**Student:** My silicon channel model has two phonon energies. Surely that leaves only the Maxwell distribution?

**Lecturer:** Not if their ratio is rational. Take uniform, field-free, nondegenerate electrons with a constant density of states for all $E>0$. Elastic scattering makes $f$ a function of $E$. The phonons, of energies $w_1,w_2$, are at temperature $T$, with couplings $c_j>0$. Write $f=h(E)e^{-E/kT}$, with $h\ge0$ bounded and continuous. Bose occupations obey $(N_j+1)e^{-w_j/kT}=N_j$, so the net flow from $E+w_j$ to $E$ is

$$J_j(E)=c_jN_je^{-E/kT}\,[h(E+w_j)-h(E)],$$

and $\partial_t f=\sum_j[J_j(E)-J_j(E-w_j)]$, with $J_j=0$ below the band edge. Multiply by $h$ and integrate. In a steady state

$$0=-\sum_j c_jN_j\int_0^\infty e^{-E/kT}[h(E+w_j)-h(E)]^2\,dE .$$

So $h$ has both periods, and any such $h$ is steady.

Let $w_1=pw_0$ and $w_2=qw_0$, with $p,q$ coprime. Choose integers $a,b\ge0$ with $ap-bq=1$. Then $h(E+w_0)=h(E+w_0+bw_2)=h(E+aw_1)=h(E)$: every $h$ of period $w_0$ survives. For an irrational ratio the shifts $aw_1-bw_2$ are dense, and continuity forces constant $h$.

**Student:** A weak second phonon should matter only weakly.

**Lecturer:** Not in the steady state. Any $c_2>0$ gives period $w_0$; $c_2=0$ gives $w_1$. Likewise $c_1=0$ gives $w_2$. The couplings bring no correction and no crossover at finite strength.

**Student:** Then what does set the error?

**Lecturer:** Concentrate $h$ in ever narrower bumps at $\varepsilon+nw_0$, $0<\varepsilon<w_0$. Three energies, $\varepsilon$, $w_0$ and $kT$, leave two ratios, $x=\varepsilon/w_0$ and $\theta=w_0/kT$. The geometric series gives

$$\frac{\langle E\rangle}{w_0}=x+\frac1{e^\theta-1}.$$

- **Small $\theta$:** $\langle E\rangle/kT=1+\theta(x-\tfrac12)+\theta^2/12+\dots$
- **Large $\theta$:** $\langle E\rangle/w_0=x+e^{-\theta}+e^{-2\theta}+\dots$
- **Crossover in $\theta$:** the lowest rung holds a fraction $1-e^{-\theta}$, which is one half at $\theta=\ln2$.
- **Offset:** as $x\to0$, $\langle E\rangle\to w_0/(e^\theta-1)$, with correction $+xw_0$. As $x\to1$, the limit is $w_0$ higher, with correction $-(1-x)w_0$. Offset and rung energy match at $x_\times=1/(e^\theta-1)$, which is below 1 if $\theta>\ln2$.
- **Integer $p$, at fixed $w_1$ and $T$:** $\theta=w_1/(pkT)$. Large $p$ gives an error $\langle E\rangle-kT=(w_1/p)(x-\tfrac12)+w_1^2/(12p^2kT)+\dots$; for $p\ll w_1/kT$ the large-$\theta$ form applies. The crossover is $p_\times=w_1/(kT\ln2)$. At fixed $p$, $q$ drops out.

**Student:** Numbers, please.

**Lecturer:** The compiled TO frequency of silicon (Ioffe Institute, 300 K), 517 cm⁻¹, gives $w_1=$ 64.1 meV. Assume $w_1:w_2=$ 3:2. At 300 K the model gives:

| Quantity | Value |
|---|---|
| $w_2$ | 42.7 meV |
| $w_0$ | 21.4 meV |
| $kT$ | 25.9 meV |
| $\theta$ | 0.826 |
| $T_\times=w_0/(k\ln2)$ | 358 K |
| $p_\times$ | 3.58 |
| $x_\times$ | 0.778 |
| $\langle E\rangle$, $x\to0$ | 16.6 meV |
| $\langle E\rangle$, $x\to1$ | 38.0 meV |

**Student:** I'd catch that by checking the mean energy.

**Lecturer:** Not at $\varepsilon=kT-w_0/(e^\theta-1)=$ 9.23 meV. There $\langle E\rangle=kT$, yet the electrons still sit on separate rungs.

The Maxwell line $kT$ stays between the two limits of the bump distribution at every temperature shown, close to the lower one in the cold and near the middle in the heat. Plotted is the mean energy against $T$ for $x\to0$ and $x\to1$, with $w_0$ fixed at 21.4 meV; the vertical line marks $T_\times$, where the lowest rung holds half of the electrons.

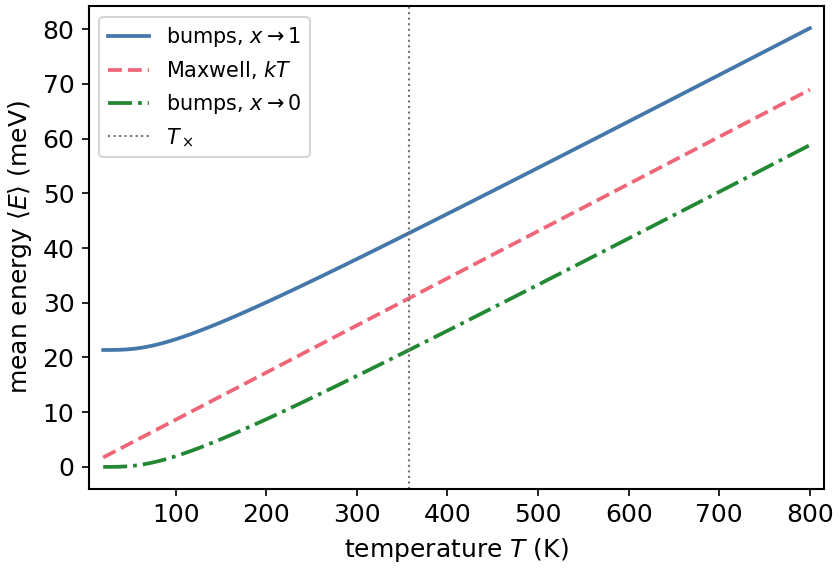

